Frozen-density embedding: the potential and its variational bound

1. System, conventions and result

Take a Li⁺ ion with one water molecule as its ligand, as a model of an ionic contaminant in wafer rinse water. Frozen-density embedding splits the electron density into an active part ρ_A, which is optimised, and a part ρ_B, which is chosen once and held fixed. Here A is the ion, with N_A = 2 electrons, and B is the water molecule, with N_B = 10. The derivations hold for any positive integers N_A and N_B. Write N = N_A + N_B and ρ = ρ_A + ρ_B.

We use atomic units: energies are in hartree (27.21 eV) and lengths in bohr (0.0529 nm). The electrons are nonrelativistic and the nuclei are fixed. The constant repulsion between the nuclei is left out of all energies. A potential means the potential energy of one electron. Integrals without limits run over all space, and "everywhere" disregards sets of zero volume.

A nucleus of charge Z at position R contributes the potential −Z/|r − R|. The sum over the nuclei of A is v_A, that over the nuclei of B is v_B, and v = v_A + v_B. For any potential w, define the Hamiltonian

H(w) = T + V_ee + Σ_i w(r_i),

where T is the kinetic energy and V_ee the repulsion between the electrons. The physical Hamiltonian is H(v). Its N-electron ground state Ψ₀ is taken to be nondegenerate, with energy E₀ and density ρ₀.

Call a density n admissible for M electrons if n ≥ 0, ∫n = M and ∫|∇√n|² is finite. By the theorems of Harriman and Lieb, these are the densities of antisymmetric M-electron wavefunctions with finite kinetic energy. Each is also the density of a Slater determinant, and the following minima over normalised states exist:

F[n] = minimum of ⟨T + V_ee⟩ over wavefunctions with density n,
T_s[n] = minimum of ⟨T⟩ over determinants with density n.   (1)

The Hartree potential is v_H[n](r) = ∫n(r′)/|r − r′| dr′, and the Hartree energy is J[n] = ½∫n v_H[n]. The exchange-correlation energy is defined as E_xc = F − T_s − J. The energy of a density is then

E[n] = F[n] + ∫v n = T_s[n] + ∫v n + J[n] + E_xc[n].   (2)

For any functional G, the derivative G′[n] is the function for which a small change δn gives δG = ∫G′[n] δn. At fixed electron number ∫δn = 0, so derivatives and potentials are defined up to an additive constant. The nonadditive part of G and its derivative at fixed ρ_B are

G^nad = G[ρ_A + ρ_B] − G[ρ_A] − G[ρ_B],
δG^nad/δρ_A = G′[ρ] − G′[ρ_A].   (3)

For a fixed admissible ρ_B, the embedded energy is

E_emb = minimum of E[ρ_A + ρ_B] over admissible ρ_A.   (4)

We assume that this minimum is attained, and call Ω the region in which the minimising ρ_A is positive.

The result has three parts. First, in Ω the N_A spin orbitals φ_i that make up ρ_A obey

(−½∇² + v_A + v_H[ρ_A] + E_xc′[ρ_A] + v_emb) φ_i = ε_i φ_i.   (5)

This is the Kohn–Sham equation of A with one added term, the embedding potential

v_emb(r) = v_B(r) + ∫ρ_B(r′)/|r − r′| dr′ + δE_xc^nad/δρ_A + δT_s^nad/δρ_A.   (6)

Second, with the functionals defined by (1) and (2),

E_emb ≥ E₀,   (7)

with equality if and only if ρ_B ≤ ρ₀ everywhere and the remainder ρ₀ − ρ_B is admissible for N_A electrons.

Third, in the Thomas–Fermi approximation the last term of (6) is

v_T = ½(3π²)^(2/3) [(ρ_A + ρ_B)^(2/3) − ρ_A^(2/3)].   (8)

2. First derivation: varying the energy functional

This route treats the density as the unknown and differentiates the energy.

Step 1. Split the energy. The Hartree energy is quadratic in the density and its kernel is symmetric in r and r′, so the two cross terms are equal:

J[ρ_A + ρ_B] = J[ρ_A] + J[ρ_B] + ∫ρ_A v_H[ρ_B].

Insert this in (2) and apply (3) to T_s and E_xc. Then

E[ρ_A + ρ_B] = E_A[ρ_A] + E_B[ρ_B] + E_int,   (9)

where E_A is (2) with v_A in place of v, E_B is (2) with v_B in place of v, and

E_int = ∫v_B ρ_A + ∫v_A ρ_B + ∫ρ_A v_H[ρ_B] + E_xc^nad + T_s^nad.   (10)

Step 2. Introduce orbitals for A. Write ρ_A = Σ_i |φ_i|², summed over spin, with N_A orthonormal spin orbitals. In E_A, replace T_s[ρ_A] by Σ_i ⟨φ_i|−½∇²|φ_i⟩. Leave the other terms of (9), including T_s^nad, as functionals of the density, and call the resulting expression W.

By (1), the orbital sum is at least T_s[ρ_A], and it equals T_s[ρ_A] for the best determinant with that density. Minimising W over orbitals therefore gives the same value as (4).

Step 3. Vary the orbitals. Enforce orthonormality with a Hermitian matrix of Lagrange multipliers ε_ij, and make

W − Σ_ij ε_ij (⟨φ_i|φ_j⟩ − δ_ij)

stationary under changes of φ_i* within Ω. Such a change alters the density by φ_i δφ_i*. Each density functional thus contributes its derivative multiplied by φ_i, and the kinetic sum contributes −½∇²φ_i. We obtain

(−½∇² + v_A + v_H[ρ_A] + E_xc′[ρ_A] + δE_int/δρ_A) φ_i = Σ_j ε_ij φ_j.

A unitary mixing of the orbitals leaves ρ_A unchanged and can be chosen to diagonalise ε_ij. This gives (5), with v_emb = δE_int/δρ_A.

Now differentiate (10) term by term. The first term gives v_B. The second does not contain ρ_A and gives zero. The third gives v_H[ρ_B], and the last two give the nonadditive derivatives. Their sum is (6).

Step 4. Prove the bound. We first show that ρ_A + ρ_B is admissible for N electrons. It is nonnegative and integrates to N. For the gradient condition, use |∇√n|² = |∇n|²/(4n) and the identity, valid where both densities are positive,

|∇ρ_A|²/ρ_A + |∇ρ_B|²/ρ_B − |∇ρ|²/ρ = |ρ_B∇ρ_A − ρ_A∇ρ_B|²/(ρ_A ρ_B ρ).

The right side is nonnegative, so

∫|∇√ρ|² ≤ ∫|∇√ρ_A|² + ∫|∇√ρ_B|²,

which is finite. By (1) and (2), E[ρ] is therefore the expectation value of H(v) in some N-electron wavefunction with density ρ. The Rayleigh–Ritz principle says that no such expectation value lies below E₀. This proves (7).

If E_emb = E₀, that wavefunction is the nondegenerate ground state. Then ρ_A + ρ_B = ρ₀, so ρ₀ − ρ_B equals ρ_A and is nonnegative and admissible. Conversely, if ρ₀ − ρ_B is admissible, it is one of the candidates in (4), and it gives E[ρ₀] = E₀. This proves the equality condition. An active density can fill any admissible deficit left by ρ_B, but it cannot cancel an excess, because it cannot be negative.

Step 5. Insert the Thomas–Fermi functional. For a spin-unpolarised density it is

T_s[n] ≈ C_F ∫n^(5/3), with C_F = (3/10)(3π²)^(2/3).

Its nonadditive part is

T_s^nad ≈ C_F ∫[(ρ_A + ρ_B)^(5/3) − ρ_A^(5/3) − ρ_B^(5/3)].

The integrand contains no gradients, so the functional derivative is the ordinary derivative of the integrand with respect to ρ_A. The last term drops out, and (5/3)C_F = ½(3π²)^(2/3). This gives (8).

3. Second derivation: comparing ground states in auxiliary potentials

This route treats potentials as the unknowns. It finds the minimum from inequalities between ground states and uses no step of Section 2.

Step 1. Enforce the frozen density with a potential. Since ρ_A ≥ 0, the total density has to satisfy ρ ≥ ρ_B. Add an attractive potential −λ(r), with λ ≥ 0, to draw electrons into the places where the density would otherwise fall short. Put u = v − λ, and let H(u) have an N-electron ground state Ψ with energy E_u and density ρ.

The premise of this route is that λ can be chosen so that ρ_A = ρ − ρ_B is admissible and

λ(r) ρ_A(r) = 0 everywhere.   (11)

In words, the auxiliary potential vanishes wherever the active density is positive.

Step 2. Show that Ψ solves the embedding problem. Take any normalised wavefunction Ψ̃ whose density ρ̃ is ρ_B plus an admissible active density. Since H(v) = H(u) + Σ_i λ(r_i),

⟨Ψ̃|H(v)|Ψ̃⟩ = ⟨Ψ̃|H(u)|Ψ̃⟩ + ∫λρ̃ ≥ E_u + ∫λρ_B.

The inequality uses the Rayleigh–Ritz principle for H(u), together with λ ≥ 0 and ρ̃ ≥ ρ_B. For Ψ̃ = Ψ it becomes an equality, because Ψ is a ground state of H(u) and (11) gives ∫λρ = ∫λρ_B. By (1), (2) and (4), the lowest expectation value among these wavefunctions is E_emb. Hence

E_emb = ⟨Ψ|H(v)|Ψ⟩ = E_u + ∫λρ_B.   (12)

Step 3. Bound the energy from both sides. Using Ψ as a trial state for H(v) gives E_emb ≥ E₀. Using Ψ₀ as a trial state for H(u) gives E_u ≤ E₀ − ∫λρ₀. With (12), these combine to

0 ≤ E_emb − E₀ ≤ ∫λ(ρ_B − ρ₀).   (13)

The left inequality is (7). If ρ_B ≤ ρ₀ everywhere, the right side cannot be positive, so E_emb = E₀. Conversely, E_emb = E₀ makes Ψ the ground state of H(v), so ρ₀ − ρ_B is the admissible density ρ_A. This is the equality condition.

There is a further consequence. If ρ_A is positive everywhere, (11) forces λ = 0 and therefore E_emb = E₀. Whenever the bound is strict, the optimised active density must vanish somewhere.

Step 4. Identify the embedding potential. Assume that three more potentials exist:

• u_A, in which N_A interacting electrons have a ground state with density ρ_A;
• s, in which N noninteracting electrons have a ground-state determinant with density ρ;
• s_A, in which N_A noninteracting electrons have a ground-state determinant with density ρ_A.

Outside Ω, the potentials u_A and s_A may be infinite walls. Define the exchange-correlation potentials as what remains of the difference between the noninteracting and interacting potentials after the Hartree part is removed:

v_xc = s − u − v_H[ρ],
v_xc,A = s_A − u_A − v_H[ρ_A].   (14)

The embedding potential is what must be added to the nuclear potential of A so that its electrons, taken alone, adopt the density ρ_A. That is, v_emb = u_A − v_A.

In Ω, condition (11) gives u = v_A + v_B, so v_emb = v_B + u_A − u. Solve (14) for u and u_A, and use v_H[ρ] − v_H[ρ_A] = v_H[ρ_B]. This gives

v_emb = v_B + v_H[ρ_B] + (v_xc − v_xc,A) + (s_A − s).   (15)

The second line of (14) also gives s_A = v_A + v_H[ρ_A] + v_xc,A + v_emb. The orbitals of A are the lowest eigenfunctions of −½∇² + s_A.

Step 5. Translate the potentials into derivatives. Apply the Rayleigh–Ritz principle to the noninteracting electrons in s. For every admissible N-electron density n,

T_s[n] + ∫s n ≥ T_s[ρ] + ∫s ρ.

The left side thus has its minimum at n = ρ. Where the derivative exists, T_s′[ρ] = −s, up to a constant. The same argument for the other three ground states gives

T_s′[ρ_A] = −s_A,   F′[ρ] = −u,   F′[ρ_A] = −u_A.

Since E_xc = F − T_s − J and J′ = v_H, comparison with (14) shows that v_xc = E_xc′[ρ] and v_xc,A = E_xc′[ρ_A]. By (3), the two brackets in (15) are δE_xc^nad/δρ_A and δT_s^nad/δρ_A. Equation (15) is therefore (6), and the eigenvalue equation in s_A is (5).

Step 6. Obtain the Thomas–Fermi term by counting states. Treat each small volume as a uniform, spin-unpolarised gas. Per unit volume there are 2/(2π)³ states in a unit volume of wave-vector space. Filling a sphere of radius k gives

ρ = [2/(2π)³](4πk³/3) = k³/(3π²).

The local Fermi wave numbers of the two noninteracting systems are therefore k = (3π²ρ)^(1/3) and k_A = (3π²ρ_A)^(1/3).

In a ground state the highest filled level has the same energy throughout the occupied region, since otherwise moving an electron would lower the energy. With Fermi levels μ and μ_A,

½k² + s = μ,   ½k_A² + s_A = μ_A.

Subtract the two equations and drop the constant μ_A − μ, so that the result vanishes where ρ_B = 0:

v_T = s_A − s = ½(k² − k_A²).   (16)

This is (8). It shows that v_T is the extra kinetic energy at the top of the local Fermi sphere when the frozen electrons also occupy states. It is nonnegative because k ≥ k_A.

4. The bound in a two-site model

Both routes can be carried out for two electrons in a spin singlet on two sites, with sums over sites in place of integrals. Let the hopping energy t be the unit of energy. Assume an on-site repulsion U = 2, an energy of zero on site 1 and an energy Δ = 4 on site 2.

The three basis states have 0, 1 and 2 electrons on site 2. Their energies are U, Δ and U + 2Δ, and neighbouring states are coupled by −√2. Diagonalisation gives E₀ = 1.217, with a mean occupation q₀ = 0.245 of site 2.

Freeze one electron, with a share b on site 2 and 1 − b on site 1. The other electron is active, so the total occupation q of site 2 can range from b to b + 1.

For the first route, write the three amplitudes as √(1 − q + p), √(q − 2p) and √p, where p is the probability of finding both electrons on site 2. Amplitudes of equal sign give the lowest energy because the couplings are negative. The expectation value is

E(q, p) = U(1 − q + 2p) + Δq − 2√2 √(q − 2p) [√(1 − q + p) + √p],

and its minimum over p is the functional (2) for this model.

With b = 0.1, the occupation q₀ lies in the allowed range. Minimising E(q₀, p) gives 1.217, which is E₀.

With b = 0.6, the frozen occupation of site 2 exceeds q₀. Following the second route, lower the energy of that site from Δ to Δ − λ until its occupation reaches b. This takes λ = 1.94. The active electron then sits entirely on site 1, so (11) holds, and (12) gives E_emb = 1.596. Minimising E(b, p) over p by the first route gives 1.596, the same value. The excess E_emb − E₀ = 0.379 is positive and lies below the upper limit λ(b − q₀) = 0.690 set by (13).

5. The potential for Li⁺ beside a frozen water ligand

All parameters of this example are assumed, and the results belong to the model. Put the Li nucleus at the origin and the O nucleus on the z axis at z = 3.6 bohr. Put the protons at z = 4.7 bohr, at a distance of 1.4 bohr on either side of the axis.

For the ion take the trial density of a doubly occupied 1s orbital,

ρ_A = (2ζ³/π) exp(−2ζr), with ζ = 2.7 bohr⁻¹.

For the ligand take a spherical cloud of ten electrons,

ρ_B = (10a³/(8π)) exp(−aD), with a = 3 bohr⁻¹,

where D is the distance from a centre on the axis at z = 3.75 bohr. The ligand is neutral, and its dipole moment of 0.70 atomic units points away from the ion.

By Gauss's law, the charge inside radius D acts as if it were at the centre, while each outer shell contributes its charge divided by its radius. Adding the two parts gives

v_H[ρ_B] = 10 [1/D − (1/D + a/2) exp(−aD)].

The electrostatic part of (6) is v_es = v_B + v_H[ρ_B].

For E_xc the model takes Dirac's local exchange energy, −(3/4)(3/π)^(1/3) ∫n^(4/3), and omits correlation. Its derivative at ρ is −k/π, so its nonadditive potential is v_x = −(k − k_A)/π. Together with (16),

v_T + v_x = (k − k_A) [(k + k_A)/2 − 1/π].

Where the densities overlap, these two terms have a positive sum if k + k_A > 2/π.

The table gives v_emb = v_es + v_x + v_T on the axis, evaluated at the trial density. Distances are in bohr, densities in bohr⁻³ and potentials in eV.

z | ρ_A | ρ_B | v_es | v_x | v_T | v_emb
0 | 12.5 | 1.40 × 10⁻⁴ | 0.990 | 0 | 0.005 | 0.995
1 | 0.0566 | 0.00281 | 1.334 | -0.167 | 0.629 | 1.796
1.5 | 0.00380 | 0.0126 | 1.08 | -2.62 | 5.23 | 3.68
2 | 2.56 × 10⁻⁴ | 0.0564 | -1.42 | -8.59 | 18.68 | 8.67

At the Li nucleus the electrostatic term is the largest of the three. At z = 2 bohr both v_es and v_x are negative, and v_T outweighs their sum. The kinetic term thus turns a potential that would draw the active electrons towards the ligand into one that repels them there.

The embedding potential follows v_es near the Li nucleus and then climbs into a repulsive wall towards the ligand, while v_es + v_x, which lacks the kinetic term, turns downwards and becomes attractive. The figure shows these two sums and the three separate terms along the axis, for the trial density with ζ = 2.7 bohr⁻¹ and the frozen cloud with a = 3 bohr⁻¹ centred at z = 3.75 bohr.

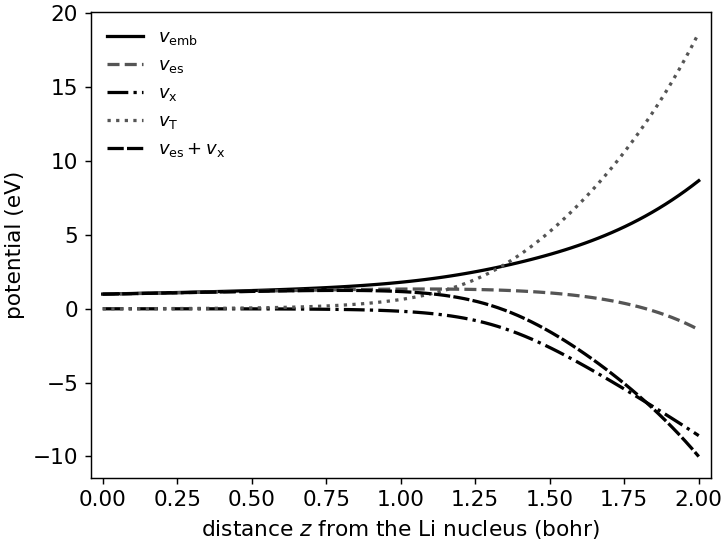

6. What each route assumes

Both routes assume fixed nuclei, nonrelativistic electrons, integer N_A and N_B, and a fixed admissible ρ_B. Both use the Rayleigh–Ritz principle. Nondegeneracy of Ψ₀ enters the equality condition; without it, ρ₀ is to be read as the density of some ground state. Neither route assumes a small overlap between ρ_A and ρ_B.

The first route assumes that the minimum (4) is attained. Its proof of the bound needs no derivative and no auxiliary potential. Its derivation of (5) and (6) assumes that T_s and E_xc are differentiable at ρ and at ρ_A for changes within Ω. It yields a necessary condition: the minimising orbitals satisfy (5), but stationarity does not establish that a given solution of (5) is the minimum.

The second route assumes that a function λ satisfying (11) exists, and that the densities are ground-state densities in the potentials u, u_A, s and s_A. In return it yields a sufficient condition for the global minimum, the upper limit in (13), and the fact that the occupied orbitals of A are the lowest ones in s_A. It reaches (15) without functional derivatives, and needs differentiability to rewrite (15) as (6).

Equation (8) adds the premise of a locally uniform, spin-unpolarised gas. The first route applies that premise to the kinetic energy, and the second applies it to the Fermi level.

The bound (7) rests on the functionals defined by (1) and (2). If approximations such as the Thomas–Fermi and Dirac forms change the energy of a given pair of densities by an error η, the computed energy is E[ρ] + η, and the proof gives E[ρ] + η ≥ E₀ + η. Neither derivation fixes the sign of η, so neither makes that computed energy an upper bound on E₀.